# DNQ binding in competition with novolac self-association

**Model.** A film of fixed volume contains phenolic OH groups at total concentration $H$ and diazonaphthoquinone (DNQ) molecules at total concentration $D$. Each DNQ carries one acceptor site. Two reversible reactions take place:

$$\mathrm{OH}+\mathrm{OH}\rightleftharpoons(\mathrm{OH})_2,\qquad \mathrm{OH}+\mathrm{DNQ}\rightleftharpoons\mathrm{OH{\cdot}DNQ}.$$

**Premises.**

- Each OH is free, paired with one other OH, or bound to one DNQ. A paired OH does not bind DNQ.
- Ideal mass action holds, with the same constants for all groups. Chain connectivity does not enter.

**Conventions.** Concentrations are number densities, so both constants have the unit of volume. Each pair is counted once.

| Symbol | Meaning |
|---|---|
| $h$ | concentration of free OH |
| $p=K_2h^2$ | concentration of OH pairs |
| $d$ | concentration of free DNQ |
| $b=K_1hd$ | concentration of bound DNQ |
| $\theta=b/D$ | bound fraction of DNQ |

All of $H$, $D$, $K_1$, $K_2$ are positive unless a limit is taken.

## Problem 1: Mass balances

Find the equation that fixes $h$. Reduce it to the limit of dilute DNQ, $D\to0$ at fixed $H$, $K_1$, $K_2$.

**Solution.** The DNQ balance is

$$D=d+b=d(1+K_1h)\quad\Rightarrow\quad b=D\,\frac{K_1h}{1+K_1h}.$$

A pair holds two OH groups and a bound DNQ holds one. The OH balance is therefore

$$H=h+2p+b=h+2K_2h^2+D\,\frac{K_1h}{1+K_1h}.\tag{1}$$

The right side rises strictly from zero to infinity as $h$ runs from zero to infinity. Equation (1) thus has one positive root.

Since $0<b<D$,

$$H-D<h+2K_2h^2<H.$$

For $D\to0$ the middle term tends to $H$. It is continuous and strictly increasing in $h$, so $h$ tends to the positive root of

$$h+2K_2h^2=H.\tag{2}$$

In this limit self-association alone sets the free OH.

## Problem 2: Free OH

Solve (2). Give the fraction of OH groups that are free, and check the limit without pairing.

**Solution.** Equation (2) is the quadratic $2K_2h^2+h-H=0$. The product of its roots is $-H/(2K_2)<0$, so one root is positive:

$$h=\frac{s-1}{4K_2},\qquad s=\sqrt{1+8K_2H}.\tag{3}$$

Multiply numerator and denominator by $s+1$ and use $s^2-1=8K_2H$:

$$h=\frac{2H}{1+s}.\tag{4}$$

The free and paired fractions of OH are

$$\varphi=\frac hH=\frac{2}{1+s},\qquad 1-\varphi=\frac{s-1}{s+1}.$$

For $K_2\to0$, $s\to1$ and $h\to H$: all OH groups are free. Equation (3) also gives $s=1+4K_2h$, which is used below.

## Problem 3: Bound fraction of DNQ

Express $\theta$ through $H$, $K_1$, $K_2$ in the dilute limit. Which OH concentration binds half of the DNQ?

**Solution.** From Problem 1,

$$\theta=\frac bD=\frac{K_1h}{1+K_1h}.\tag{5}$$

Insert (4):

$$\theta=\frac{2K_1H}{1+s+2K_1H}.$$

The ratio of bound to free DNQ is

$$q=\frac{\theta}{1-\theta}=K_1h=\varphi K_1H.$$

Without pairing it would be $K_1H$. Self-association multiplies the binding ratio by the free fraction $\varphi$.

For a chosen $q$, set $h=q/K_1$ in (2):

$$H(q)=\frac{q}{K_1}+\frac{2K_2q^2}{K_1^2}.$$

Half binding means $q=1$:

$$H_{1/2}=\frac1{K_1}+\frac{2K_2}{K_1^2}.\tag{6}$$

The first term is the requirement without pairing. The second is the OH held in pairs when $h=1/K_1$.

## Problem 4: What dilute means

Let $h_0$, $\theta_0$ be the values for $D\to0$, and $h_D$, $\theta_D$ those at finite $D$. Bound the relative changes of $h$ and $\theta$, and find the change of $h$ to first order in $D$.

**Solution.** Subtract (1), taken at $h_D$, from (2), taken at $h_0$:

$$(h_0-h_D)\left[1+2K_2(h_0+h_D)\right]=D\theta_D.\tag{7}$$

Hence $h_D<h_0$ and, by (5), $\theta_D<\theta_0$. The bracket exceeds $1+2K_2h_0$, which equals $H/h_0$ by (2). Therefore

$$0<\frac{h_0-h_D}{h_0}<\frac{D\theta_0}{H}.\tag{8}$$

For the bound fraction, (5) gives

$$\frac{\theta_0-\theta_D}{\theta_0}=\frac{1}{1+K_1h_D}\,\frac{h_0-h_D}{h_0},$$

which is smaller than the relative change of $h$. The condition $D\theta_0\ll H$ is thus sufficient for the dilute formulas.

To first order in $D$, replace $h_D$ by $h_0$ in the bracket of (7) and $\theta_D$ by $\theta_0$. The bracket becomes $1+4K_2h_0=s$, so

$$h_0-h_D\simeq\frac{D\theta_0}{s}.\tag{9}$$

Without pairing, $s=1$. With pairing, the dissociation of pairs replaces part of the OH taken up by DNQ.

## Problem 5: Strong pairing

Find $h$ and $\theta$ in the dilute limit for $K_2H\to\infty$, with a bound on the error. Which combination of constants remains?

**Solution.** Define

$$h_\infty=\sqrt{\frac{H}{2K_2}},\qquad \varepsilon=\frac1{\sqrt{8K_2H}}.$$

Upper bound: by (2), $2K_2h^2=H-h<H$, so $h<h_\infty$.

Lower bound: $s>\sqrt{8K_2H}$, so (3) gives

$$h>\frac{\sqrt{8K_2H}-1}{4K_2}=h_\infty(1-\varepsilon).$$

Together,

$$1-\varepsilon<\frac{h}{h_\infty}<1.\tag{10}$$

Since $\varepsilon\to0$, $h/h_\infty\to1$. Define

$$x=K_1h_\infty=K_1\sqrt{\frac{H}{2K_2}},\qquad \theta_\infty=\frac{x}{1+x}.\tag{11}$$

With $r=h/h_\infty$, the relative error of $\theta_\infty$ is

$$\frac{\theta_\infty-\theta}{\theta_\infty}=\frac{1-r}{1+xr}<1-r<\varepsilon.$$

A relative error below $\delta$ is assured if $K_2H\ge1/(8\delta^2)$.

In the limit, the bound fraction depends on the single combination $x$. At fixed $H$ the constants enter as $K_1/\sqrt{K_2}$: a fourfold $K_2$ is offset by a twofold $K_1$. The square root comes from the pair equilibrium. With $h=\sqrt{p/K_2}$,

$$\frac{b}{d\sqrt p}=\frac{K_1}{\sqrt{K_2}},$$

the equilibrium constant of $\tfrac12(\mathrm{OH})_2+\mathrm{DNQ}\rightleftharpoons\mathrm{OH{\cdot}DNQ}$.

## Problem 6: Sensitivity and temperature

Find the logarithmic derivatives of $h$ in the dilute limit. Then let binding release energy $U_1$ and pairing release energy $U_2$ per event, both independent of temperature:

$$K_i(T)=K_i(T_0)\exp\left[\frac{U_i}{k_\mathrm B}\left(\frac1T-\frac1{T_0}\right)\right].\tag{12}$$

How does $q=K_1h$ change with temperature at fixed $H$?

**Solution.** The differential of (2) is

$$dH=(1+4K_2h)\,dh+2h^2\,dK_2=s\,dh+2h^2\,dK_2.$$

Divide by $sh$. From (4), $H/h=(1+s)/2$. From (3), $2K_2h=(s-1)/2$. Then

$$d\ln h=\frac{s+1}{2s}\,d\ln H-\frac{s-1}{2s}\,d\ln K_2.\tag{13}$$

As $K_2H$ grows from zero to infinity, the exponent of $H$ falls from $1$ to $\tfrac12$, and that of $K_2$ goes from $0$ to $-\tfrac12$. The end values for strong pairing are those of $h_\infty$.

At fixed $H$, $d\ln q=d\ln K_1+d\ln h$. By (12), $d\ln K_i=(U_i/k_\mathrm B)\,d(1/T)$. Hence

$$\frac{d\ln q}{d(1/T)}=\frac{U_\mathrm{eff}}{k_\mathrm B},\qquad U_\mathrm{eff}=U_1-\frac{s-1}{2s}\,U_2.\tag{14}$$

Heating lowers the bound fraction if $U_\mathrm{eff}>0$ and raises it if $U_\mathrm{eff}<0$. For strong pairing $U_\mathrm{eff}\to U_1-U_2/2$: binding one DNQ uses up half a pair.

## Problem 7: A model m-cresol novolac film at room temperature

Take the film as methylene-bridged m-cresol units $\mathrm{C_8H_8O}$ with one OH each, without end groups. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| mass density $\rho$ of novolac in the film | 1.2 g/cm³ |
| $K_1$ at 298 K | 3 nm³ |
| $K_2$ at 298 K | 8 nm³ |
| released energy $U_1$ | 200 meV |
| released energy $U_2$ | 250 meV |

Find:

- (a) the total and free OH at 298 K;
- (b) the bound fraction for dilute DNQ, with and without pairing;
- (c) the strong-pairing estimate;
- (d) the effect of a DNQ loading $D=$ 0.05 nm⁻³;
- (e) the bound fraction for dilute DNQ at 323 K and unchanged volume.

**Solution.**

**(a)** With atomic masses 12.011 amu (C), 1.008 amu (H) and 15.999 amu (O), the unit mass is $m=8m_\mathrm C+8m_\mathrm H+m_\mathrm O=$ 120.151 amu. One OH per unit gives

$H=\rho/m=$ 6.01 nm⁻³.

Then $K_2H=$ 48.1 and $s=$ 19.6. Equation (3) gives

$h=$ 0.583 nm⁻³,

a free fraction $\varphi=$ 0.0969.

**(b)** The binding ratio is $q=K_1h=$ 1.75, so (5) gives

$\theta=$ 0.636.

Without pairing, $h=H$ and the bound fraction would be 0.947. Half binding needs $H_{1/2}=$ 2.11 nm⁻³ by (6), which is less than the $H$ of the film.

**(c)** Equation (11) gives $x=$ 1.84 and $\theta_\infty=$ 0.648. The relative error of this estimate is 0.0181, below the bound $\varepsilon=$ 0.0510 from Problem 5.

The strong-pairing step (11), which replaces $\theta$ by $\theta_\infty$, is plotted against $K_2$ together with the full result (5) for dilute DNQ, at fixed $K_1=$ 3 nm³ and $H=$ 6.01 nm⁻³. As $K_2$ grows, $\theta$ falls away from its value without pairing and merges with $\theta_\infty$ from below. At the $K_2$ of the model film, marked by the vertical line, the two curves are already close.

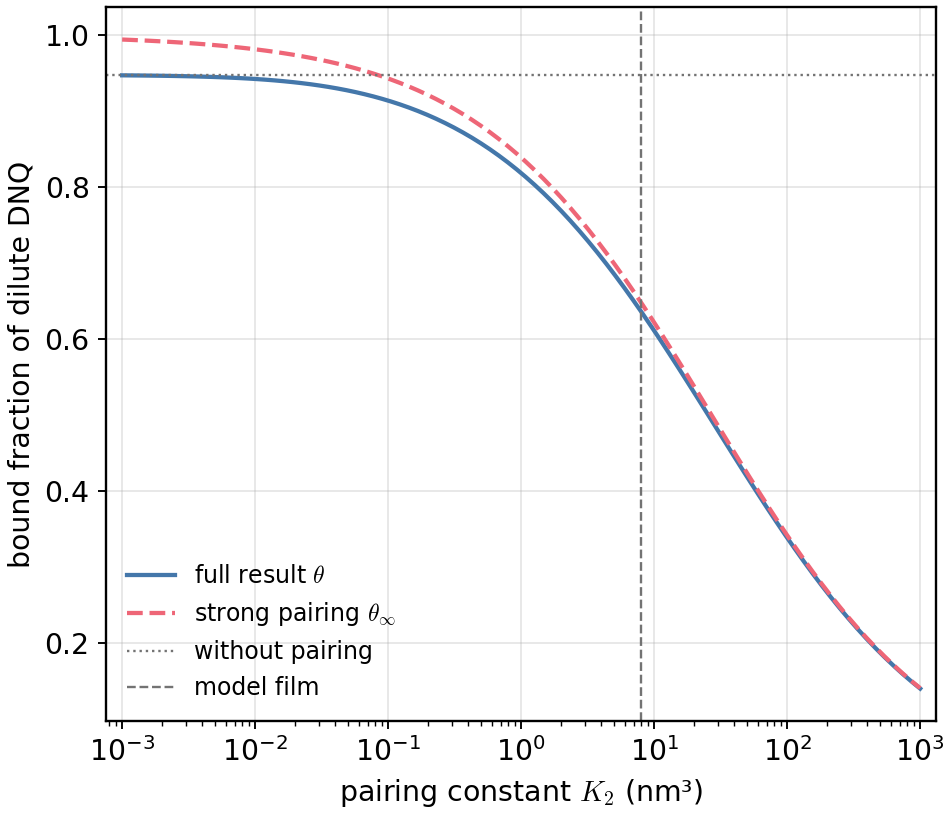

**(d)** The numerical root of (1) is $h_D=$ 0.5810 nm⁻³, with $\theta_D=$ 0.6355 against $\theta_0=$ 0.6361. The relative loss of free OH is 0.00278, below the bound $D\theta_0/H=$ 0.00529 from (8).

**(e)** Equation (12) gives $K_1=$ 1.64 nm³ and $K_2=$ 3.77 nm³ at 323 K. Repeating (3) and (5) yields $h=$ 0.830 nm⁻³ and

$\theta=$ 0.577.

Free OH has risen, since pairs dissociate, yet the bound fraction has fallen, since $K_1$ has dropped by the larger factor. The sign agrees with (14): at 298 K, $U_\mathrm{eff}=$ 81.4 meV, which is positive and smaller than $U_1$.

**Result.** For dilute DNQ under the stated premises,

$$\theta=\frac{K_1h}{1+K_1h},\qquad h=\frac{\sqrt{1+8K_2H}-1}{4K_2},$$

and for $K_2H\to\infty$ the bound fraction is governed by $K_1\sqrt{H/(2K_2)}$. The numbers of Problem 7 belong to the model film with its assumed parameters.